I examine one assumption behind the Lindemann melting line of the vortex lattice: that the superconductor is continuous along its $c$ axis. I derive the line with this assumption, then replace the continuum by layers of spacing $d$ and keep the other premises.

\subsection*{Premises}

I use SI units. The sample is uniaxial and free of pinning, with anisotropy $\varepsilon=\lambda_{ab}/\lambda_c$ and with the induction $B$ along $c$, the $z$ axis. The vortices form a triangular lattice of areal density $n=B/\Phi_0$, where $\Phi_0=h/2e$, and of spacing $a_0=[2/(\sqrt3\,n)]^{1/2}$. I replace its Brillouin zone by a disc of equal area, with radius $K_0=\sqrt{4\pi n}$.

Let $\lambda_0$ and $\xi_0$ be the in-plane Ginzburg--Landau lengths extrapolated to $T=0$, and put $B_{c2}(0)=\Phi_0/(2\pi\xi_0^2)$, $t=T/T_c$ and $b=B/B_{c2}(0)$. I assume that temperature and field deplete the condensate through one common factor in the energy per unit length,
\begin{equation}
\varepsilon_0=\varepsilon_{00}(1-t-b),\qquad
\varepsilon_{00}=\frac{\Phi_0^2}{4\pi\mu_0\lambda_0^2}.
\end{equation}
For a wave vector with in-plane magnitude $K$ and axial component $k_z$, I take the shear, compression and tilt moduli in their nonlocal London form for wavelengths short compared with the penetration depths, and I use them over the whole zone:
\begin{equation}
c_{66}=\frac{n\varepsilon_0}{4},\quad
c_{11}=\frac{4\pi n^2\varepsilon_0}{K^2+\varepsilon^2k_z^2}-c_{66},\quad
c_{44}=\frac{4\pi n^2\varepsilon^2\varepsilon_0}{K^2+\varepsilon^2k_z^2}+n\varepsilon^2\varepsilon_0 .
\label{eq:moduli}
\end{equation}
The last term of $c_{44}$ is the tension of the individual lines, with its logarithm set to one. The displacements $u$ are harmonic and classical. Melting is defined by $\langle u^2\rangle=c_L^2a_0^2$, with a constant Lindemann number $c_L$.

\subsection*{Where the continuum enters}

Equipartition over the transverse and longitudinal modes gives
\begin{equation}
\langle u^2\rangle=k_BT\int\frac{d^2K}{(2\pi)^2}\int_{-\infty}^{\infty}\frac{dk_z}{2\pi}
\left[\frac{1}{c_{66}K^2+c_{44}k_z^2}+\frac{1}{c_{11}K^2+c_{44}k_z^2}\right].
\label{eq:equi}
\end{equation}
The assumption enters here twice: $k_z$ is unbounded, and each $z$ derivative in the energy has become a factor $k_z$.

With $s=K^2/K_0^2$ and $q=\varepsilon k_z/K_0$, the two denominators are $4\pi n^2\varepsilon_0$ times
\begin{equation}
g_T=\frac s4+\frac{q^2}{s+q^2}+q^2,\qquad g_L=1-\frac s4+q^2 ,
\end{equation}
and Eq.~\eqref{eq:equi} becomes
\begin{equation}
\langle u^2\rangle=\frac{k_BT\,J}{\varepsilon\varepsilon_0K_0},\qquad
J=\int_0^1ds\int_{-\infty}^{\infty}\frac{dq}{2\pi}\left(\frac1{g_T}+\frac1{g_L}\right).
\end{equation}
I split the integrand into partial fractions in $q^2$. With $\sigma=\sqrt{1+9s/4}$ and $\tau=\sqrt{1+s/4}$,
\begin{equation}
\frac1{g_T}+\frac1{g_L}=\sum_{i=1}^3\frac{r_i}{q^2+p_i^2},\qquad
p_{1,2}=\frac{\sigma\mp\tau}{2},\qquad p_3=\sqrt{1-\frac s4},
\end{equation}
where $r_1=(s-p_1^2)/(\sigma\tau)$, $r_2=(p_2^2-s)/(\sigma\tau)$ and $r_3=1$. Since $p_1^2<s<p_2^2$ for $0<s\le1$, all three weights are positive. The two sums I need are
\begin{equation}
\sum_i\frac{r_i}{p_i}=\frac3\sigma+\frac1{p_3},\qquad
\sum_i r_ip_i=\frac{1+3s/4}{\sigma}+p_3 .
\label{eq:sums}
\end{equation}
The $q$ integral of each fraction is $r_i/(2p_i)$, so the first sum gives the continuum value of $J$,
\begin{equation}
J_0=\frac{2\sqrt{13}+8}{3}-2\sqrt3=1.606.
\end{equation}

The Lindemann criterion now reads
\begin{equation}
k_BT_m=\frac{K_0a_0}{J}\,c_L^2\,\varepsilon\varepsilon_0a_0,\qquad
K_0a_0=\left(\frac{8\pi}{\sqrt3}\right)^{1/2}.
\label{eq:Tm}
\end{equation}
I square it and define the Ginzburg number as $\mathrm{Gi}=\frac18[k_BT_c/(\varepsilon\varepsilon_{00}\xi_0)]^2$, which gives
\begin{equation}
B_m=\beta\,\frac{c_L^4}{\mathrm{Gi}}\,B_{c2}(0)\,\frac{T_c^2}{T^2}
\left(1-\frac{T}{T_c}-\frac{B_m}{B_{c2}(0)}\right)^2,\qquad
\beta=\frac{4\pi^2}{3J^2}.
\label{eq:Bm}
\end{equation}
For these moduli and this definition of $a_0$, the continuum has $\beta=5.1$. Near $T_c$, where $b\ll1-t$, the line is $B_m\propto(T_c-T)^2$. Equations~\eqref{eq:Tm} and \eqref{eq:Bm} did not use the value of $J$, so the effect of layering is contained in the change of $J$.

\subsection*{Dropping the assumption}

I now define the displacements on planes a distance $d$ apart. Each $z$ derivative, including those behind the denominators in Eq.~\eqref{eq:moduli}, becomes a difference quotient between adjacent planes. This restricts $\theta=k_zd$ to $|\theta|\le\pi$ and replaces $k_z^2$ by $(4/d^2)\sin^2(\theta/2)$. One new parameter appears,
\begin{equation}
\delta=\frac{K_0d}{\varepsilon},\qquad
\delta^2=\frac{4\pi B}{B_{\rm cr}},\qquad
B_{\rm cr}=\frac{\Phi_0\varepsilon^2}{d^2}.
\end{equation}
The partial fractions keep their form, with $q^2$ replaced by $(4/\delta^2)\sin^2(\theta/2)$ and $dq$ by $d\theta/\delta$. Using
\begin{equation}
\int_{-\pi}^{\pi}\frac{d\theta}{2\pi\delta}\,
\frac{1}{p^2+(4/\delta^2)\sin^2(\theta/2)}
=\frac{1}{2p\sqrt{1+p^2\delta^2/4}},
\end{equation}
I obtain
\begin{equation}
J(\delta)=\int_0^1ds\sum_i\frac{r_i}{2p_i\sqrt{1+p_i^2\delta^2/4}}.
\label{eq:Jd}
\end{equation}

There is no term linear in $\delta$, because the two places where the assumption entered compensate at that order. Per unit weight $r_i$, cutting off the integral at $|q|=\pi/\delta$ removes $\delta/\pi^2$, while the softer dispersion of the remaining modes adds
\begin{equation}
\frac{\delta}{2\pi}\int_{-\pi}^{\pi}\left[\frac{1}{4\sin^2(\theta/2)}-\frac1{\theta^2}\right]d\theta=\frac{\delta}{\pi^2}.
\end{equation}

Expanding the square root gives $J=J_0-M\delta^2/16+O(\delta^4)$, where $M$ is the integral of the second sum in Eq.~\eqref{eq:sums},
\begin{equation}
M=\frac{37\sqrt{13}+160}{81}-\sqrt3=1.890.
\end{equation}
The first correction is therefore linear in the field:
\begin{equation}
j\equiv\frac{J}{J_0}=1-\eta\,\frac{B}{B_{\rm cr}}+O\!\left(\frac{B^2}{B_{\rm cr}^2}\right),\qquad
\eta=\frac{\pi M}{4J_0}=0.924.
\label{eq:first}
\end{equation}
The weights are positive and $1-x/2<(1+x)^{-1/2}<1$ for $x>0$, so $0<1-j<\eta B/B_{\rm cr}$ at any $B>0$. At fixed $\varepsilon$, layering thus reduces $\langle u^2\rangle$, and the first-order term bounds the reduction from above. The largest $p_i$ is $p_{\max}=p_2(1)=(\sqrt{13}+\sqrt5)/4$, so the expansion of the square root converges throughout the zone for $B<B_{\rm cr}/(\pi p_{\max}^2)$.

To find the shift of the line at fixed field, I solve Eq.~\eqref{eq:Tm} for the temperature:
\begin{equation}
T_m=T_c(1-b)\frac{R}{R+j},\qquad
R=\frac{c_L^2K_0a_0^2\,\varepsilon\varepsilon_{00}}{J_0k_BT_c}.
\end{equation}
With $T_0$ the continuum value at $j=1$, the shift and its first-order form are
\begin{equation}
\Delta T=T_0\,\frac{1-j}{R+j},\qquad
\Delta T^{(1)}=\frac{T_0}{1+R}\,\eta\,\frac{B}{B_{\rm cr}}.
\label{eq:dT}
\end{equation}
At fixed temperature, the logarithmic differential of Eq.~\eqref{eq:Bm} gives, to first order,
\begin{equation}
\frac{\Delta B_m}{B_m}=2\eta\,\frac{B_m}{B_{\rm cr}}\,\frac{1-t-b}{1-t+b}.
\end{equation}
This relative shift vanishes as $(1-t)^2$ near $T_c$, so the limiting law $B_m\propto(T_c-T)^2$ survives with its coefficient unchanged.

For $\delta\gg1$ I split Eq.~\eqref{eq:Jd} at a point $s_0$ with $1/\delta\ll s_0\ll1$. Above $s_0$ the integrand tends to $[4/s+1/(1-s/4)]/\delta$. Below $s_0$ the term $i=1$ dominates, and with $p_1\simeq s/2$ and $r_1\simeq s$ it equals $(1+s^2\delta^2/16)^{-1/2}$. The point $s_0$ drops out of the sum, leaving
\begin{equation}
J\simeq\frac4\delta\ln\frac{2\delta}{3},\qquad
k_BT_m\simeq\frac{2\pi}{\sqrt3}\,\frac{c_L^2\,\varepsilon_0d}{\ln(2\delta/3)}.
\end{equation}
The correction in Eq.~\eqref{eq:first} is thus the start of a crossover from the energy scale $\varepsilon\varepsilon_0a_0$ of lines to the scale $\varepsilon_0d$ of a single layer.

\subsection*{Size between 1 and 10 T}

In place of an untwinned YBa$_2$Cu$_3$O$_7$ crystal I take a model with assumed round parameters: $T_c=90$~K, $\lambda_0=100$~nm, $\xi_0=1.5$~nm, $\varepsilon=0.15$, $d=1.2$~nm and $c_L=0.2$. The numbers that follow belong to this model. It has $B_{c2}(0)=146$~T, $\mathrm{Gi}=0.0052$ and $B_{\rm cr}=32.3$~T. I evaluate $j$ by quadrature of Eq.~\eqref{eq:Jd} and the shifts from Eq.~\eqref{eq:dT}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$B$ (T) & $\eta B/B_{\rm cr}$ & $1-j$ & $T_0$ (K) & $\Delta T^{(1)}$ (K) & $\Delta T$ (K)\\
\hline
1 & 0.029 & 0.026 & 83.9 & 0.15 & 0.14\\
2 & 0.057 & 0.049 & 81.2 & 0.40 & 0.34\\
5 & 0.143 & 0.103 & 75.7 & 1.39 & 1.01\\
10 & 0.286 & 0.164 & 69.4 & 3.43 & 2.02\\
\hline
\end{tabular}
\end{center}

The first-order shift exceeds the full one by 8.2\% at 1~T and by 70\% at 10~T. The convergence bound, 4.8~T, lies inside the field range, so I use Eq.~\eqref{eq:Jd} for the upper end.

Solving the Lindemann criterion for the temperature gave the two shifts of Eq.~\eqref{eq:dT}, which I plot against $B$ for this model, with $\varepsilon=0.15$, $d=1.2$~nm and $c_L=0.2$ held fixed. The curves nearly coincide at low field and separate steadily as $B$ grows. The first-order form already lies well above the full shift at the convergence bound, marked by the vertical line, and reaches 3.4~K at 10~T, where the full shift is 2.0~K.

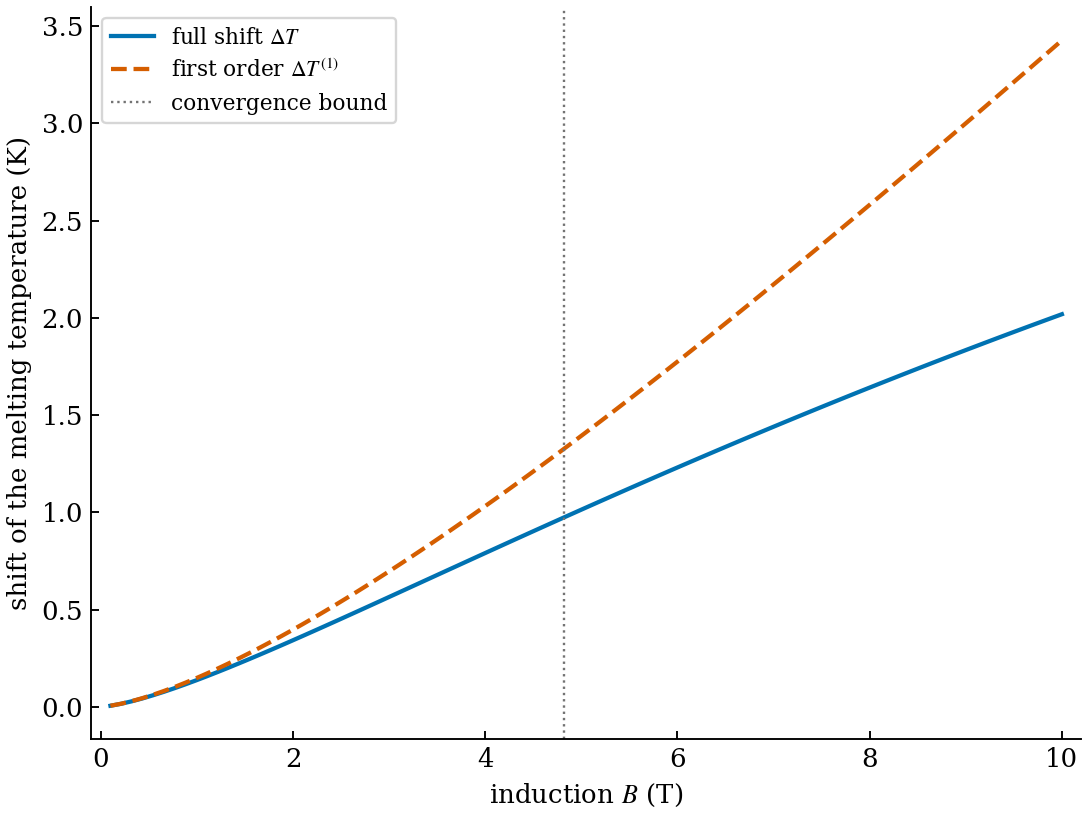

By Eq.~\eqref{eq:Tm}, layering is equivalent to replacing $c_L$ by $c_L/\sqrt j$ in the continuum formula. This is an increase of 1.3\% at 1~T and of 9.4\% at 10~T, so no single readjusted $c_L$ absorbs the correction at both ends. In this model the continuum assumption places the melting temperature too low by 0.14~K at 1~T and by 2.0~K at 10~T, which is 2.2\% and 9.8\% of the distance $T_c-T_0$.